## Premises and conventions

An electron moves in the field of a fixed point nucleus of charge $+Ze$. The premises are:

1. The electron obeys the Dirac equation with the potential energy $V(r)=-Z/r$. External fields, nuclear spin, nuclear motion and radiative corrections are left out.
2. Energies are kept through first order in $\alpha^2$ beyond the nonrelativistic energy, where $\alpha$ is the fine-structure constant. Operators of this order are treated by first-order perturbation theory.
3. The orbital quantum number satisfies $l\ge 1$.

Atomic units are used: $\hbar=m=e=4\pi\varepsilon_0=1$, so the speed of light is $c=1/\alpha$ and the energy unit is the hartree, $E_h=\alpha^2mc^2$. The momentum is $\mathbf p=-i\nabla$, the orbital angular momentum is $\mathbf L=\mathbf r\times\mathbf p$, and the spin is $\mathbf S=\boldsymbol\sigma/2$ with the Pauli matrices $\boldsymbol\sigma$. A prime denotes $d/dr$.

The spin-orbit constant $\zeta_{nl}$ is defined by the form that the spin-orbit operator takes inside a level of given $n$ and $l$:

$$H_{\rm so}\;\to\;\zeta_{nl}\,\mathbf L\cdot\mathbf S .$$

Since $\mathbf L$ and $\mathbf S$ are measured in units of $\hbar$, $\zeta_{nl}$ is an energy.

## From the Dirac equation to the spin-orbit operator

Let $\varphi$ and $\chi$ be the upper and lower two-component parts of the Dirac spinor, and let $E$ be the energy measured from the rest energy $c^2$. The stationary Dirac equation is the pair

$$c\,\boldsymbol\sigma\cdot\mathbf p\,\chi=(E-V)\varphi,\qquad c\,\boldsymbol\sigma\cdot\mathbf p\,\varphi=(2c^2+E-V)\chi .$$

The second equation gives $\chi$. Expanded to first order in $(E-V)/2c^2$, it reads

$$\chi=\frac1{2c}\left(1-\frac{E-V}{2c^2}\right)\boldsymbol\sigma\cdot\mathbf p\,\varphi .$$

Insertion into the first equation, with $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$, yields

$$\left[\frac{p^2}{2}+V-\frac1{4c^2}\,\boldsymbol\sigma\cdot\mathbf p\,(E-V)\,\boldsymbol\sigma\cdot\mathbf p\right]\varphi=E\varphi .$$

This is not yet an eigenvalue equation of the usual kind, because $E$ stands on both sides and $\varphi$ alone is not normalised. The norm of the full spinor is, to the order kept,

$$\langle\varphi|\varphi\rangle+\langle\chi|\chi\rangle=\left\langle\varphi\left|1+\frac{p^2}{4c^2}\right|\varphi\right\rangle .$$

The function $\psi=(1+p^2/8c^2)\varphi$ therefore has unit norm to this order. Substitute $\varphi=(1-p^2/8c^2)\psi$ and multiply from the left by $1-p^2/8c^2$. The right-hand side becomes $E(1-p^2/4c^2)\psi$. Its second term cancels the term $-Ep^2/4c^2$ on the left, which leaves $H\psi=E\psi$ with

$$H=\frac{p^2}{2}+V-\frac{p^4}{8c^2}+\frac1{4c^2}\left[\boldsymbol\sigma\cdot\mathbf p\,V\,\boldsymbol\sigma\cdot\mathbf p-\tfrac12\left(p^2V+Vp^2\right)\right].$$

To evaluate the bracket, move $V$ to the left. With $[\mathbf p,V]=-i\nabla V$ and $(\boldsymbol\sigma\cdot\mathbf a)(\boldsymbol\sigma\cdot\mathbf b)=\mathbf a\cdot\mathbf b+i\boldsymbol\sigma\cdot(\mathbf a\times\mathbf b)$,

$$\boldsymbol\sigma\cdot\mathbf p\,V\,\boldsymbol\sigma\cdot\mathbf p=Vp^2-i\nabla V\cdot\mathbf p+\boldsymbol\sigma\cdot(\nabla V\times\mathbf p).$$

Similarly,

$$\tfrac12\left(p^2V+Vp^2\right)=Vp^2-i\nabla V\cdot\mathbf p-\tfrac12\nabla^2V .$$

The difference is $\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)+\tfrac12\nabla^2V$, so that

$$H=\frac{p^2}{2}+V-\frac{p^4}{8c^2}+\frac{\nabla^2V}{8c^2}+\frac1{4c^2}\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p).$$

The last term is the one that contains the spin. For a central potential $\nabla V=(V'/r)\,\mathbf r$, hence $\nabla V\times\mathbf p=(V'/r)\,\mathbf L$. With $\boldsymbol\sigma=2\mathbf S$, $1/c^2=\alpha^2$ and $V'=Z/r^2$,

$$H_{\rm so}=\frac{\alpha^2}{2}\,\frac{V'}{r}\,\mathbf L\cdot\mathbf S=\frac{\alpha^2Z}{2r^3}\,\mathbf L\cdot\mathbf S .$$

## Reduction to one radial average

The nonrelativistic level $n$ is degenerate in $l$ and in the spin and orbital projections, so first-order perturbation theory requires the matrix of the correction within that level. Let $\mathbf J=\mathbf L+\mathbf S$. All three corrections in $H$ commute with $\mathbf L^2$, $\mathbf J^2$ and $J_z$. Within one $n$, the quantum numbers $(l,j,m_j)$ label each state once, so the matrix is diagonal in the basis $|nljm_j\rangle$.

The terms in $p^4$ and $\nabla^2V$ are spin-independent rotational scalars. They shift both values of $j$ belonging to one $n,l$ by the same amount and cancel from the splitting. The spin-orbit term has a radial factor, whose average is the same for both values of $j$, and an angular factor. Comparison with the definition of $\zeta_{nl}$ gives

$$\zeta_{nl}=\frac{\alpha^2Z}{2}\,\langle r^{-3}\rangle_{nl}.$$

The angular factor follows from squaring $\mathbf J$:

$$\mathbf L\cdot\mathbf S=\tfrac12\left(\mathbf J^2-\mathbf L^2-\mathbf S^2\right)\;\to\;\tfrac12\left[j(j+1)-l(l+1)-\tfrac34\right].$$

For the two allowed values of $j$ this equals

$$\frac l2\quad\left(j=l+\tfrac12\right),\qquad -\frac{l+1}2\quad\left(j=l-\tfrac12\right).$$

The difference of these numbers is $l+\tfrac12$, so the doublet splitting is

$$\Delta E_{nl}=E_{j=l+1/2}-E_{j=l-1/2}=\left(l+\tfrac12\right)\zeta_{nl}.$$

## The average of $r^{-2}$

Write the nonrelativistic radial function as $u(r)/r$, with $\int_0^\infty u^2\,dr=1$. To obtain $\langle r^{-2}\rangle$, replace $l$ by a continuous parameter $\lambda>0$ in the radial equation:

$$h_\lambda u=Eu,\qquad h_\lambda=-\frac12\frac{d^2}{dr^2}+\frac{\lambda(\lambda+1)}{2r^2}-\frac Zr .$$

Set $E=-\kappa^2/2$ with $\kappa>0$, and $u=r^{\lambda+1}e^{-\kappa r}\sum_k a_kr^k$. Comparing equal powers of $r$ gives

$$(k+1)(k+2\lambda+2)\,a_{k+1}=2\left[\kappa(k+\lambda+1)-Z\right]a_k .$$

The series ends at the power $k=n_r$, with $n_r=0,1,2,\dots$, if $\kappa=Z/(n_r+\lambda+1)$. This gives normalisable solutions with

$$E(\lambda)=-\frac{Z^2}{2(n_r+\lambda+1)^2}.$$

At $\lambda=l$ they are the hydrogenic states with $n=n_r+l+1$.

Now differentiate $h_\lambda u=Eu$ with respect to $\lambda$ at fixed $n_r$, multiply by $u$ and integrate. The terms containing $\partial u/\partial\lambda$ reduce by partial integration to boundary terms. At large $r$ these vanish exponentially. At small $r$, $u$ behaves as $r^{\lambda+1}$ and $\partial u/\partial\lambda$ grows at most as $r^{\lambda+1}|\ln r|$, so the boundary terms vanish at least as fast as $r^{2\lambda+1}|\ln r|$. What remains is the Hellmann–Feynman relation

$$\frac{dE}{d\lambda}=\left\langle\frac{\partial h_\lambda}{\partial\lambda}\right\rangle=\left(\lambda+\tfrac12\right)\langle r^{-2}\rangle .$$

The left-hand side is $Z^2/(n_r+\lambda+1)^3$. At $\lambda=l$,

$$\langle r^{-2}\rangle_{nl}=\frac{Z^2}{n^3\left(l+\tfrac12\right)}.$$

## The average of $r^{-3}$

Let $W(r)=l(l+1)/(2r^2)-Z/r$, so that the radial equation is $-\tfrac12u''+(W-E)u=0$. Multiplication by $2u'$ turns it into

$$-\tfrac12\left(u'^2\right)'+(W-E)\left(u^2\right)'=0 .$$

Integrate from zero to infinity, and integrate the second term by parts:

$$\left[-\tfrac12u'^2+(W-E)u^2\right]_0^\infty-\int_0^\infty W'u^2\,dr=0 .$$

The bracket vanishes at infinity because $u$ decays exponentially. Near the origin $u\propto r^{l+1}$, so $u'^2$ and $Wu^2$ are proportional to $r^{2l}$ at leading order and vanish for $l\ge1$. Therefore $\langle W'\rangle=0$. Since

$$W'=-\frac{l(l+1)}{r^3}+\frac Z{r^2},$$

the two averages are linked by

$$l(l+1)\,\langle r^{-3}\rangle_{nl}=Z\,\langle r^{-2}\rangle_{nl}.$$

Insertion of $\langle r^{-2}\rangle_{nl}$ gives

$$\langle r^{-3}\rangle_{nl}=\frac{Z^3}{n^3\,l\left(l+\tfrac12\right)(l+1)} .$$

## Spin-orbit constant and $Z^4$ law

Multiplication by $\alpha^2Z/2$ yields the spin-orbit constant in hartree:

$$\boxed{\;\zeta_{nl}=\frac{\alpha^2Z^4}{2n^3\,l\left(l+\tfrac12\right)(l+1)}\;}$$

Multiplication by $l+\tfrac12$ yields the doublet splitting in hartree:

$$\boxed{\;\Delta E_{nl}=\frac{\alpha^2Z^4}{2n^3\,l(l+1)}\;}$$

At fixed $n$ and $l$ both quantities grow as $Z^4$. One factor $Z$ comes from the nuclear field in $V'/r$, and three factors come from $\langle r^{-3}\rangle$. Both quantities are positive, so the level with $j=l+\tfrac12$ lies above the level with $j=l-\tfrac12$.

Relative to the nonrelativistic binding energy $|E_n|=Z^2/(2n^2)$, the constant is

$$\frac{\zeta_{nl}}{|E_n|}=\frac{\alpha^2Z^2}{n\,l\left(l+\tfrac12\right)(l+1)},$$

so this ratio grows as $Z^2$.

## Check against the Dirac–Coulomb energies

For a fixed point nucleus with $Z\alpha<1$, the bound-state energies of the Dirac equation are given by the Sommerfeld formula. With $k=j+\tfrac12$ and energies measured from the rest energy,

$$E_{nk}=\frac1{\alpha^2}\left\{\left[1+\frac{Z^2\alpha^2}{N^2}\right]^{-1/2}-1\right\},\qquad N=n-k+\sqrt{k^2-Z^2\alpha^2}.$$

To first order in $\alpha^2$, $N=n-Z^2\alpha^2/(2k)$. Expanding the energy to the same order gives

$$E_{nk}=-\frac{Z^2}{2n^2}-\frac{\alpha^2Z^4}{2n^3k}+\frac{3\alpha^2Z^4}{8n^4}.$$

The upper member of the doublet has $k=l+1$ and the lower member has $k=l$. Their difference is

$$\frac{\alpha^2Z^4}{2n^3}\left(\frac1l-\frac1{l+1}\right)=\frac{\alpha^2Z^4}{2n^3\,l(l+1)},$$

which agrees with the splitting obtained from $H_{\rm so}$, including its sign.

The full Dirac splitting stays close to the $Z^4$ law for light nuclei and rises increasingly above it for heavy ones, reaching 1.28 times the law's value at $Z=$ 80. The plotted curve is the doublet splitting from the unexpanded Sommerfeld formula divided by $\alpha^2Z^4/[2n^3l(l+1)]$, as a function of $Z$ for the 2p level ($n=2$, $l=1$).

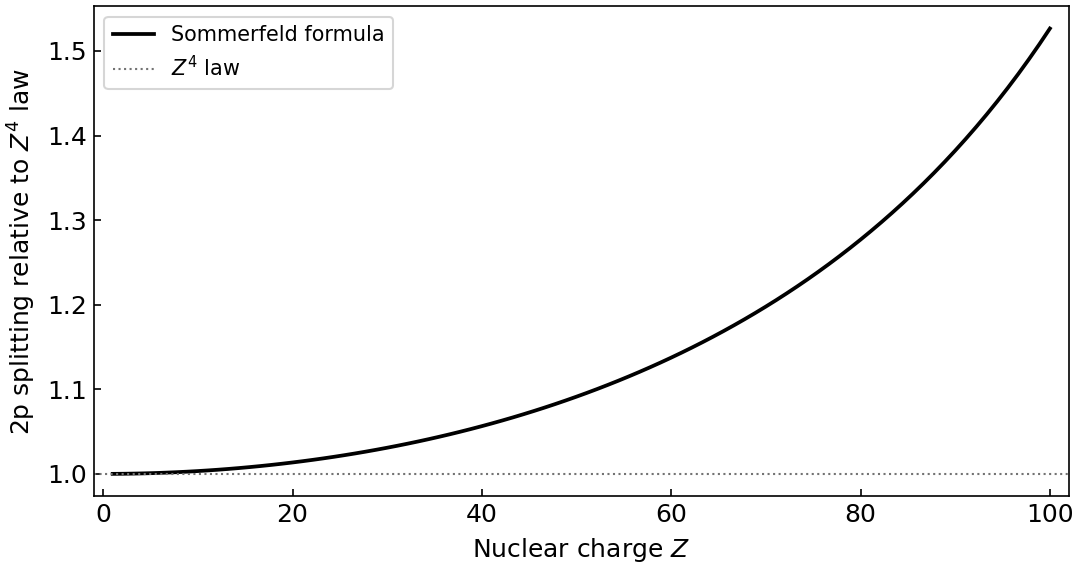

## Numerical illustration: the 2p and 3p doublets of H

For H, $Z=1$, and for a p level $l=1$. The radial averages are $\langle r^{-3}\rangle_{2p}=1/24$ and $\langle r^{-3}\rangle_{3p}=1/81$ in atomic units. Hence

$$\zeta_{2p}=\frac{\alpha^2}{48},\quad \Delta E_{2p}=\frac{\alpha^2}{32},\qquad \zeta_{3p}=\frac{\alpha^2}{162},\quad \Delta E_{3p}=\frac{\alpha^2}{108}.$$

An energy is converted to a wavenumber by division by $hc$, with $h$ and $c$ in ordinary units. The spin-orbit shifts are $+\zeta/2$ for $j=3/2$ and $-\zeta$ for $j=1/2$. All entries of the table are in cm$^{-1}$.

| Level | $\zeta$ | Shift, $j=3/2$ | Shift, $j=1/2$ | Splitting |
|---|---|---|---|---|
| 2p | 0.243 | 0.122 | −0.243 | 0.365 |
| 3p | 0.0721 | 0.0361 | −0.0721 | 0.108 |

The fixed-nucleus model thus gives doublet splittings of 0.365 cm$^{-1}$ for H 2p and 0.108 cm$^{-1}$ for H 3p. Their ratio is $27/8$, as the factor $n^{-3}$ requires.